Dear colleague,

The angle at which a drop of molten metal meets a barrier film gives the reversible work needed to part the two. If θ is the equilibrium contact angle, measured through the liquid, and γ is the surface tension of the liquid against its vapour, the work of adhesion per unit area is

W = γ (1 + cos θ).

I derive this below by minimising the surface energy of a whole drop. I then rewrite it in terms of two lengths that you can read from a side view of the drop, and finish with a worked case.

PREMISES AND CONVENTIONS

(a) The solid is flat, smooth, homogeneous and rigid. It neither dissolves in the liquid nor reacts with it. Because it is rigid, it is not strained when the drop moves, and surface stress does no work.

(b) The temperature T and the chemical potential μ of the metal atoms are uniform. "In vacuum" means here that the vapour of the liquid metal is the only gas present. The solid surface outside the drop is in equilibrium with that vapour and carries whatever adsorbed layer this equilibrium requires.

(c) Each interface has an excess grand potential per unit area, taken at the given T and μ. I write γ for liquid–vapour, γₛ for solid–vapour and γᵢ for solid–liquid. These three are constants, independent of position and curvature. The contact line has no energy of its own.

(d) Gravity is left out, and the drop is round as seen from above.

(e) The drop rests at an angle 0 < θ < π.

WHAT THE WORK OF ADHESION MEANS

Consider a flat slab of liquid in contact with the solid over an area S. Pull the slab straight off, slowly, at fixed T and μ, inside a vessel of fixed volume. The vapour fills the gap. The liquid keeps its volume, and so does the vapour, since what enters the gap leaves the space ahead of the slab.

The grand potential of the vessel is the sum of the bulk terms −pₗVₗ and −pᵥVᵥ and of the interface terms, apart from a constant for the rigid solid. The pressures pₗ and pᵥ are fixed by T and μ, and the volumes have not changed, so the bulk terms cancel between the initial and final states. What remains is the exchange of interfaces: an area S of solid–liquid interface has been replaced by an area S of solid–vapour surface and an equal area of liquid–vapour surface. Reversible work at fixed T, μ and vessel volume equals the change of the grand potential. Dividing by S gives

W = γₛ + γ − γᵢ.   (1)

This is the definition used throughout. The surface left behind is the one described in premise (b), with its equilibrium layer in place.

Equation (1) contains two solid energies that a side view of the drop does not show separately. The rest of the argument replaces their difference by the angle.

WHY THE DROP IS A SPHERICAL CAP

In equilibrium the grand potential is stationary against every small change of shape. First keep the contact line fixed and displace the free surface of the liquid. Stationarity then gives Laplace's law,

pₗ − pᵥ = γ (κ₁ + κ₂),

where κ₁ and κ₂ are the principal curvatures, counted positive for a convex drop. Without gravity both pressures are uniform, so the sum of the curvatures is the same everywhere on the surface. Call it 2/R.

Follow the profile from the apex downwards. Let s be the arc length, r the distance from the axis and ψ the angle by which the profile has turned from the horizontal. Then dr/ds = cos ψ, κ₁ = dψ/ds and κ₂ = (sin ψ)/r. The product rule gives

d(r sin ψ)/ds = sin ψ cos ψ + r cos ψ dψ/ds = r (κ₁ + κ₂) dr/ds.

With κ₁ + κ₂ = 2/R the right-hand side is d(r²/R)/ds. Hence r sin ψ = r²/R + constant, and the constant vanishes because r = 0 at the apex. It follows that κ₂ = (sin ψ)/r = 1/R, and then κ₁ = 2/R − 1/R = 1/R. The profile has constant curvature 1/R, so it is a circular arc centred on the axis. The drop is a spherical cap. Since the argument runs along the arc, it covers drops that overhang their base as well.

AREAS AND VOLUME OF A CAP

Consider now a trial cap of radius R that meets the solid at an angle φ, not yet the equilibrium one. A ring of the cap between ψ and ψ + dψ has radius R sin ψ, width R dψ and height R sin ψ dψ. Adding up the rings from ψ = 0 to φ, and writing x = cos φ, gives

free area:  A = ∫ 2πR² sin ψ dψ = 2πR² (1 − x),   (2)

wetted area:  B = π(R sin φ)² = πR² (1 − x²),   (3)

volume:  V = ∫ πR³ sin³ψ dψ = (π/3) R³ (1 − x)² (2 + x).   (4)

The last step uses ∫ sin³ψ dψ = 2/3 − x + x³/3 between the same limits, and 2 − 3x + x³ = (1 − x)² (2 + x).

THE ENERGY AS A FUNCTION OF THE ANGLE

Now let the contact line move while the liquid keeps its volume. The bulk terms of the grand potential are again unchanged. Where the liquid covers an additional patch of solid, solid–vapour surface is replaced by solid–liquid interface. Measured from the energy of the dry solid face, the surface energy of the drop is therefore

E = γA − (γₛ − γᵢ)B = γ (A − kB),  with k = (γₛ − γᵢ)/γ.   (5)

Insert (2) and (3):

E = πγR² [2(1 − x) − k(1 − x²)] = πγR² (1 − x)(2 − k − kx).

At fixed V the radius depends on x. Solving (4) for R² gives

R² = [(3/π)V]^(2/3) (1 − x)^(−4/3) (2 + x)^(−2/3).

Together these yield

E = πγ [(3/π)V]^(2/3) f(x),  f(x) = (2 − k − kx)(1 − x)^(−1/3)(2 + x)^(−2/3).   (6)

The factor in front of f is positive and does not depend on the angle, so the equilibrium angle follows from f alone.

THE EQUILIBRIUM ANGLE

Differentiate (6). The two power factors contribute the logarithmic derivative

1/[3(1 − x)] − 2/[3(2 + x)] = x/[(1 − x)(2 + x)],

and the first factor has derivative −k. So

f′(x) = (1 − x)^(−1/3)(2 + x)^(−2/3) { −k + x(2 − k − kx)/[(1 − x)(2 + x)] }.

Put the brace over its common denominator. The numerator is

−k(2 − x − x²) + 2x − kx − kx² = 2(x − k),

because the terms in kx and kx² cancel. The result is

f′(x) = 2(x − k)(1 − x)^(−4/3)(2 + x)^(−5/3).   (7)

For −1 < x < 1 both powers are positive, and f′ has the sign of x − k. Three cases follow.

If −1 < k < 1, the energy falls as x rises towards k and grows beyond it. There is one stationary point, x = k, and it is the lowest energy of all caps of that volume.

If k ≥ 1, the energy falls all the way to x = 1. The cap lowers its energy by flattening without limit, and no angle between 0 and π is stationary.

If k ≤ −1, the energy falls all the way to x = −1. The cap draws itself up towards a full sphere with a vanishing base, and again no angle between 0 and π is stationary.

Premise (e) selects the first case. The equilibrium angle obeys cos θ = k, which is Young's equation:

γ cos θ = γₛ − γᵢ.   (8)

The volume has dropped out, so under these premises a small drop and a large one show the same angle.

THE RESULT

Equation (1) contains exactly the difference that (8) supplies:

W = γ + (γₛ − γᵢ) = γ + γ cos θ = γ (1 + cos θ).   (9)

This is the Young–Dupré equation. Three consequences are useful when you interpret an angle.

First, parting the liquid from itself creates two liquid–vapour surfaces and costs 2γ per unit area. Since 1 + cos θ = 2 cos²(θ/2), the ratio of the work of adhesion to this work of cohesion is cos²(θ/2). At θ = π/2 it is one half.

Second, a drop with an angle between 0 and π has 0 < W < 2γ.

Third, the angle and γ together fix the difference γₛ − γᵢ. They do not fix γₛ and γᵢ separately, because adding the same amount to both leaves (1) and (8) unchanged.

WHICH SOLID SURFACE THE ANGLE REFERS TO

Suppose you want the work Wb that would leave the solid bare, without its adsorbed layer. Let γ₀ be the surface energy of the bare solid. In place of (1) you then have

Wb = γ₀ + γ − γᵢ = W + (γ₀ − γₛ).

At fixed T the Gibbs adsorption equation reads dγₛ = −Γ dμ, where Γ is the excess number of metal atoms per unit area of solid surface. Integrate from the dilute vapour, where the layer vanishes, up to the actual chemical potential:

γ₀ − γₛ = ∫ Γ dμ.

If Γ is nowhere negative on this path, then Wb ≥ W. The work obtained from the angle is in that case a lower bound for the bare surface. The two agree when the integral vanishes.

LIFTING A WHOLE DROP

The product of W and the wetted area is the work to remove the drop with its shape held fixed. To see this, subtract the energy (5) of the resting drop from that of the same cap hanging free, with its base now exposed:

γ(A + B) − γ(A − B cos θ) = γ(1 + cos θ)B = WB.

A free liquid does not keep a flat base. It contracts to a sphere of radius R₀ with 4πR₀³/3 = V. Of all bodies of a given volume the sphere has the least area, by the isoperimetric theorem, so the contraction releases energy. The net cost of turning a resting drop into a free sphere is therefore smaller than WB.

Its value follows from the cap formulas. With k = x = cos θ, equations (2) to (4) give

A − B cos θ = πR² (1 − x)(2 − x − x²) = πR² (1 − x)² (2 + x) = (3/R)V.

The resting drop has energy 3γV/R and the free sphere has 4πγR₀² = 3γV/R₀. The net cost is

D = 3γV (1/R₀ − 1/R).   (10)

If you divide the energy of a complete detachment by the wetted area, you obtain D/B, which is less than W.

THE SAME RESULT FROM TWO LENGTHS

In a side view you can read the base radius a and the height H of the cap. From a = R sin θ and H = R(1 − cos θ),

H/a = (1 − cos θ)/sin θ = tan(θ/2).   (11)

Write t = H/a. Since 1 + cos θ = 2cos²(θ/2) = 2/(1 + t²),

W = 2γ/(1 + t²) = 2γa²/(a² + H²).   (12)

No tangent has to be drawn at the contact line. The radius of the cap follows from (R − H)² + a² = R², that is, R = (a² + H²)/(2H).

Small errors enter as follows. Taking the logarithm of (9) and differentiating gives

δW/W = δγ/γ − tan(θ/2) δθ,

with δθ in radians. The corresponding step for (12) gives

δW/W = δγ/γ − [2t²/(1 + t²)] δt/t = δγ/γ − (1 − cos θ) δt/t.   (13)

The relative error of the tension passes to W in full. The relative error of the ratio H/a is multiplied by 1 − cos θ, which is less than one for an acute angle. The more nearly flat the drop, the less its measured shape contributes to the error of W, and the larger the share that comes from γ.

A WORKED CASE: MOLTEN Cu ON A Ta BARRIER IN VACUUM

Let a model drop stand for molten Cu on a Ta barrier film. It obeys premises (a) to (e), and its surface tension is an assumed parameter, γ = 1.3 J/m². The two lengths are made-up readings: base radius a = 100 µm and height H = 45 µm. The numbers that follow belong to this model and are not measured properties of Cu on Ta.

Equation (11) gives the contact angle θ = 2 arctan(H/a) = 48.5°, with cos θ = 0.663. Equation (9) then gives

W = γ(1 + cos θ) = 2.16 J/m².

Equation (12) gives the same value directly from the lengths. The work of cohesion is 2γ = 2.60 J/m², and the ratio of adhesion to cohesion is 0.832.

Now suppose that H/a was read 2 percent too large. By (13) the value of W comes out too small by 0.67 percent, and evaluating (12) afresh with the shifted ratio gives 0.68 percent.

For the whole drop, the cap radius is R = 134 µm, and the free sphere of equal volume has R₀ = 56.5 µm. Removing the drop with its shape held fixed would take WB = 6.79 × 10⁻⁸ J. Turning it into a free sphere takes, by (10), D = 3.01 × 10⁻⁸ J. Divided by the wetted area, the second energy gives 0.958 J/m², which is smaller than the work of adhesion, W = 2.16 J/m².

The energy per unit wetted area is plotted against the contact angle θ at fixed γ = 1.3 J/m², once as the work of adhesion W and once as D/B, the cost of turning the resting drop into a free sphere. W falls steadily as θ grows, whereas D/B rises to a maximum and then falls. D/B stays below W throughout, and the gap is widest for the flattest drops.

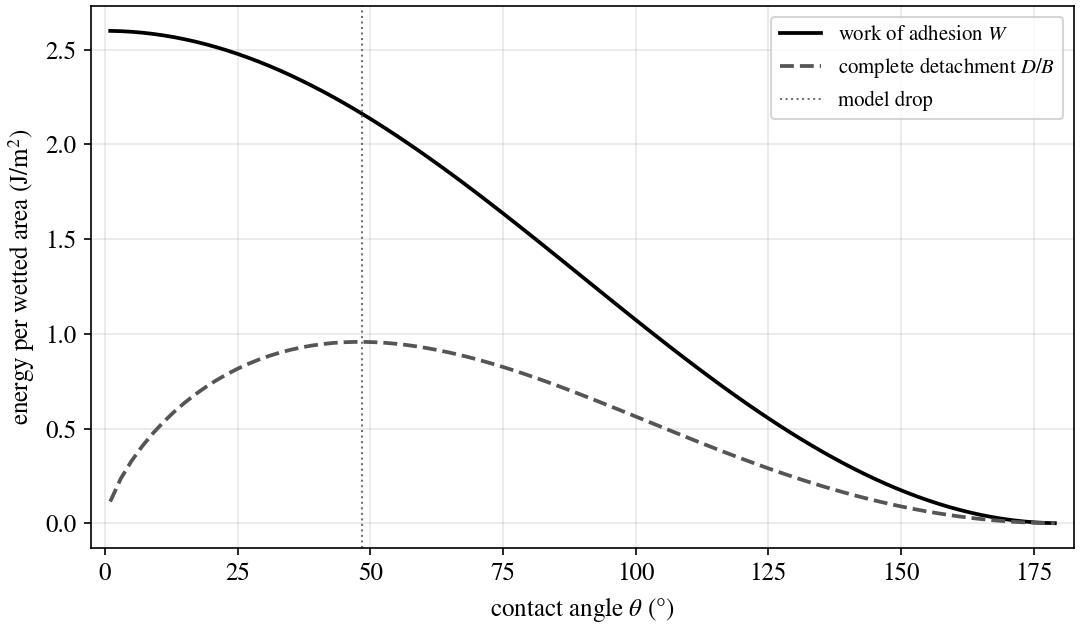

